\section*{Comments on rates in non-ideal systems}

\noindent\textbf{Conventions.} Temperature is fixed. Species are numbered 1 = HI, 2 = H$_2$, 3 = I$_2$, and $\ddagger$ marks the transition state. Every species in a fluid has
\begin{equation}
\mu_i=\mu_i^\circ+RT\ln a_i,\qquad a_i=\gamma_i\,c_i/c^\circ ,
\label{act}
\end{equation}
where $c_i$ is an amount per volume, $c^\circ=1000$ mol/m$^3$, and $\gamma_i\to1$ in the gas at vanishing density. The potential $\mu_i^\circ$ depends on $T$ alone. Rates $r$ are per volume unless a surface is named.

\subsection*{Comment 1. Which activity coefficient?}

\textbf{Problem.} Gas tables use the fugacity $f_i=\varphi_i x_i p$, with $x_i$ the mole fraction. Relate $\varphi_i$ to the $\gamma_i$ of \eqref{act}.

\textbf{Solution.} In terms of fugacity, $a_i=f_i/(c^\circ RT)$. Let $c$ be the total concentration and $Z=p/(cRT)$. Then $x_i p=x_i\,ZcRT=Zc_iRT$, so
\begin{equation}
a_i=\varphi_i Z\,\frac{c_i}{c^\circ},\qquad \gamma_i=Z\varphi_i .
\label{zphi}
\end{equation}
A rate that counts transition states per volume therefore needs $\gamma_\ddagger$. Writing $\varphi_\ddagger$ in its place in a denominator multiplies the rate by $Z$.

\subsection*{Comment 2. Why the coefficient stands in the denominator}

\textbf{Problem.} Transition states formed from reactants cross to products with a frequency $\nu$ that depends on $T$ alone, and none return. They are in equilibrium with the reactants. Find the forward rate of 2HI $\to$ H$_2$ + I$_2$, taken as one elementary step.

\textbf{Solution.} Let $c_\ddagger^{f}$ be the concentration of transition states moving forward. The rate counts them, so $r_f=\nu c_\ddagger^{f}$. Equilibrium fixes something else, their activity:
\begin{equation}
\mu_\ddagger=2\mu_1\quad\Rightarrow\quad
a_\ddagger^{f}=K_f^\ddagger a_1^2,\qquad
K_f^\ddagger=e^{-(\mu_\ddagger^\circ-2\mu_1^\circ)/RT}.
\end{equation}
The conversion from activity to concentration, $c_\ddagger^{f}=c^\circ a_\ddagger^{f}/\gamma_\ddagger$, brings in the denominator:
\begin{equation}
r_f=\frac{k_f^0a_1^2}{\gamma_\ddagger},\qquad k_f^0=\nu c^\circ K_f^\ddagger .
\label{forward}
\end{equation}
A medium that stabilises the transition state has a smaller $\gamma_\ddagger$ and, at given $a_1$, a larger rate.

\subsection*{Comment 3. One coefficient for both directions}

\textbf{Problem.} Add the reverse reaction under the same premises, and find $k_f^0/k_r^0$.

\textbf{Solution.} Forward and backward movers differ in the sign of a velocity, not in configuration. They share $\nu$, $\mu_\ddagger^\circ$ and $\gamma_\ddagger$. The backward movers are in equilibrium with the products, so $K_r^\ddagger=e^{-(\mu_\ddagger^\circ-\mu_2^\circ-\mu_3^\circ)/RT}$, and
\begin{equation}
r=\frac{1}{\gamma_\ddagger}\left(k_f^0a_1^2-k_r^0a_2a_3\right).
\label{net}
\end{equation}
In the ratio of the constants $\mu_\ddagger^\circ$ cancels:
\begin{equation}
\frac{k_f^0}{k_r^0}=e^{-(\mu_2^\circ+\mu_3^\circ-2\mu_1^\circ)/RT}=K .
\label{ratio}
\end{equation}
For a general elementary step, $a_1^2$ and $a_2a_3$ become the products of the reactant and product activities, each raised to its stoichiometric number. The medium enters through these activities and $\gamma_\ddagger$.

The rate vanishes at $a_2a_3/a_1^2=K$, whatever $\gamma_\ddagger$ is. In concentrations this reads
\begin{equation}
\frac{c_2c_3}{c_1^2}=K\,\frac{\gamma_1^2}{\gamma_2\gamma_3}.
\label{balance}
\end{equation}
Thus $\gamma_\ddagger$ scales the speed and leaves the direction alone.

\subsection*{Comment 4. Two phases, one surface rate}

\textbf{Problem.} A gas and a liquid are in equilibrium with each other with respect to HI, H$_2$ and I$_2$. Identical catalyst surfaces touch each phase. Each adsorbate, and the transition state, occupies one site; adsorbates do not interact, adsorption is at equilibrium, no other component adsorbs, and the transition state has vanishing coverage. Compare the rates per site when the surface species and empty sites are unsolvated, so that their free energies do not depend on the adjoining phase.

\textbf{Solution.} Use the gas standard state for both fluids. Equal $\mu_i$ then means equal $a_i$, although the concentrations may differ. With $\theta_v$ the fraction of empty sites, adsorption equilibrium gives $\theta_i=b_ia_i\theta_v$, and the site balance gives
\begin{equation}
\theta_v=\frac{1}{1+b_1a_1+b_2a_2+b_3a_3}.
\end{equation}
The transition state needs an empty site, so its coverage carries a factor $\theta_v$. The argument of Comments 2 and 3 yields
\begin{equation}
r_s=\frac{\theta_v}{\gamma_{\ddagger s}}\left(k_{f,s}^0a_1^2-k_{r,s}^0a_2a_3\right).
\label{surface}
\end{equation}
The constants $b_i$, $k_{f,s}^0$, $k_{r,s}^0$ and the coefficient $\gamma_{\ddagger s}$ belong to the unsolvated surface and are the same on both sides. So are the activities. Hence the two surface rates are equal.

Now let the liquid lower the free energy of the adsorbed transition state, and of nothing else on the surface, by an assumed 5 kJ/mol. Then $\gamma_{\ddagger s}$ falls by the factor $e^{-\Delta/RT}$, with $\Delta$ this lowering, and at 700 K the rate under the liquid is 2.36 times that under the gas. Equal activities alone thus do not guarantee equal surface rates.

\subsection*{Comment 5. A coefficient for a species that is hardly there}

\textbf{Problem.} Find $\gamma_i$ and $\gamma_\ddagger$ in a dense gas whose residual Helmholtz energy per volume is $RT\sum_{ij}B_{ij}c_ic_j$, with $B_{ij}=B_{ji}$.

\textbf{Solution.} The residual chemical potential $RT\ln\gamma_i$ is the derivative of this energy with respect to $c_i$ at fixed $T$ and other concentrations. Each cross term occurs twice, so
\begin{equation}
\ln\gamma_i=2\sum_jB_{ij}c_j,\qquad
\ln\gamma_\ddagger=2\sum_{j=1}^{3}B_{\ddagger j}c_j .
\label{virial}
\end{equation}
In the second formula $c_\ddagger\to0$ after differentiation. The transition state's own scarcity does not make $\gamma_\ddagger$ equal to 1, because its neighbours are the abundant molecules.

The pressure follows from $p=\sum_ic_i\mu_i-F/V$, which gives $Z=1+\sum_{ij}B_{ij}c_ic_j/c$. For a single gas, $\ln\varphi=\int_0^p(Z-1)\,dp'/p'=2Bc-\ln(1+Bc)$, in agreement with \eqref{zphi} and \eqref{virial}.

Take spherical pairs with a hard core of diameter $\sigma$ and an attractive well of depth $\varepsilon$ from $\sigma$ to $\lambda\sigma$. Then
\begin{equation}
\begin{aligned}
B&=-2\pi N_A\int_0^\infty\left(e^{-u(r)/k_BT}-1\right)r^2\,dr\\
&=\frac{2\pi N_A\sigma^3}{3}\left[1-(\lambda^3-1)\left(e^{\varepsilon/k_BT}-1\right)\right].
\end{aligned}
\label{well}
\end{equation}
The core contributes $+1$ in the bracket and the well contributes the negative term.

\subsection*{Comment 6. Hydrogen iodide at high gas density}

\textbf{Problem.} A model gas at 700 K contains $c_1=2000$, $c_2=200$ and $c_3=200$ mol/m$^3$. The equilibrium constant is an assumed $K=0.01$. Use \eqref{well} with an assumed $\lambda=1.5$, the assumed diameters and depths in the table, and the assumed mixing rules $\sigma_{ij}=(\sigma_i+\sigma_j)/2$ and $\varepsilon_{ij}=\sqrt{\varepsilon_i\varepsilon_j}$. Does the mixture react, and in which direction?

\textbf{Solution.} Equations \eqref{virial} and \eqref{well} give the last column.

\begin{center}
\begin{tabular}{lccc}
Species & $\sigma$ (\AA) & $(\varepsilon/k_B)$ (K) & $\gamma$\\ \hline
HI & 4.0 & 300 & 0.8965\\
H$_2$ & 3.0 & 40 & 1.1690\\
I$_2$ & 5.0 & 500 & 0.6537\\
$\ddagger$ & 5.0 & 400 & 0.7459
\end{tabular}
\end{center}

The concentration quotient $c_2c_3/c_1^2$ equals $K$, so the ideal law, with all $\gamma=1$, predicts no net reaction. Divide \eqref{net} by the ideal forward rate $r_0=k_f^0(c_1/c^\circ)^2$ and use \eqref{ratio}:
\begin{equation}
\frac{r}{r_0}=\frac{\gamma_1^2}{\gamma_\ddagger}
-\frac{1}{K}\frac{c_2c_3}{c_1^2}\frac{\gamma_2\gamma_3}{\gamma_\ddagger}.
\label{final}
\end{equation}
The forward term is 1.0776, the reverse term 1.0245, and the difference 0.0531. The model gas decomposes HI. By \eqref{balance}, with these coefficients, balance would need a quotient of 0.01052, which is larger than $K$.

The forward term also shows what is lost when $\gamma_\ddagger$ is left out. The reactant factor $\gamma_1^2=0.8038$ alone would say that non-ideality slows the forward reaction. Division by $\gamma_\ddagger$ reverses this verdict, since the surrounding gas stabilises the transition state more than it stabilises two HI molecules. From \eqref{virial},
\begin{equation}
\ln\frac{\gamma_1^2}{\gamma_\ddagger}=2\sum_{j=1}^{3}\left(2B_{1j}-B_{\ddagger j}\right)c_j ,
\end{equation}
so in nearly pure HI the condition for acceleration is $B_{\ddagger1}<2B_{11}$. Here $B_{\ddagger1}=-59.8$ and $2B_{11}=-43.7$ cm$^3$/mol, and the condition holds.

The total concentration $c$ is varied in the figure at 700 K, with the proportions of the mixture held fixed, so that the concentration quotient stays equal to $K$; the curves show the forward and reverse terms of \eqref{final} and the reactant factor $\gamma_1^2$ alone. All three start from the ideal value 1 at vanishing density. With rising density the forward term pulls ahead of the reverse term, while $\gamma_1^2$ alone falls ever further below 1.

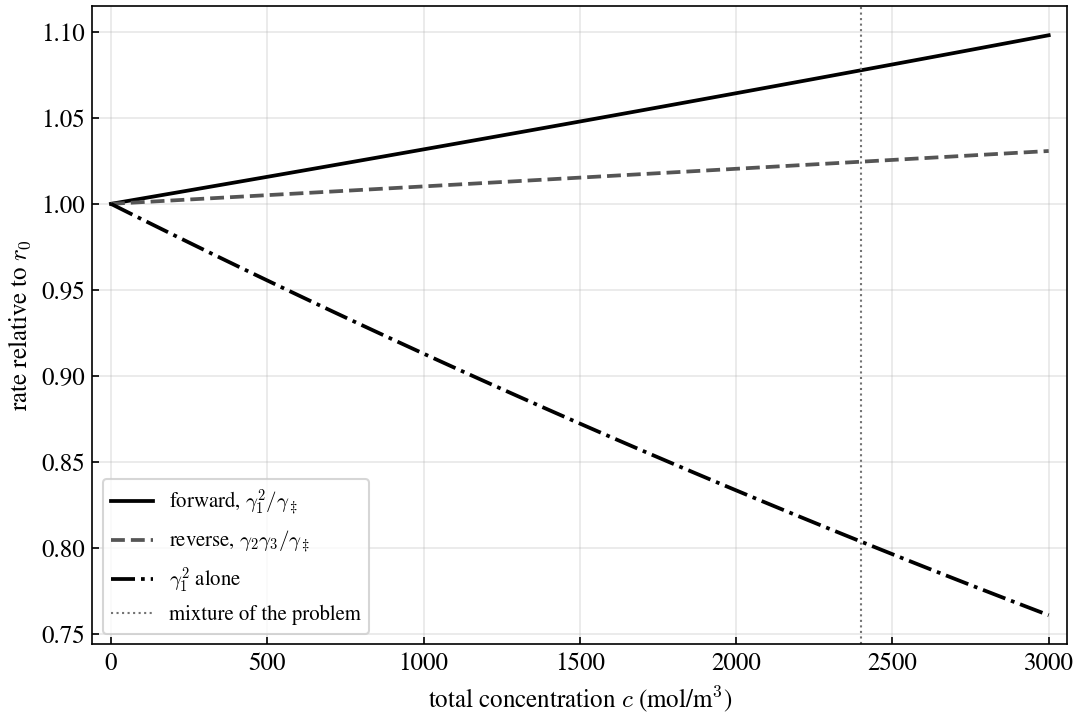

Finally, $Z=0.9433$ in this mixture. Using $\varphi_\ddagger$ for $\gamma_\ddagger$ in \eqref{final} would multiply both terms by this factor: the direction would survive, and the rate would be too small.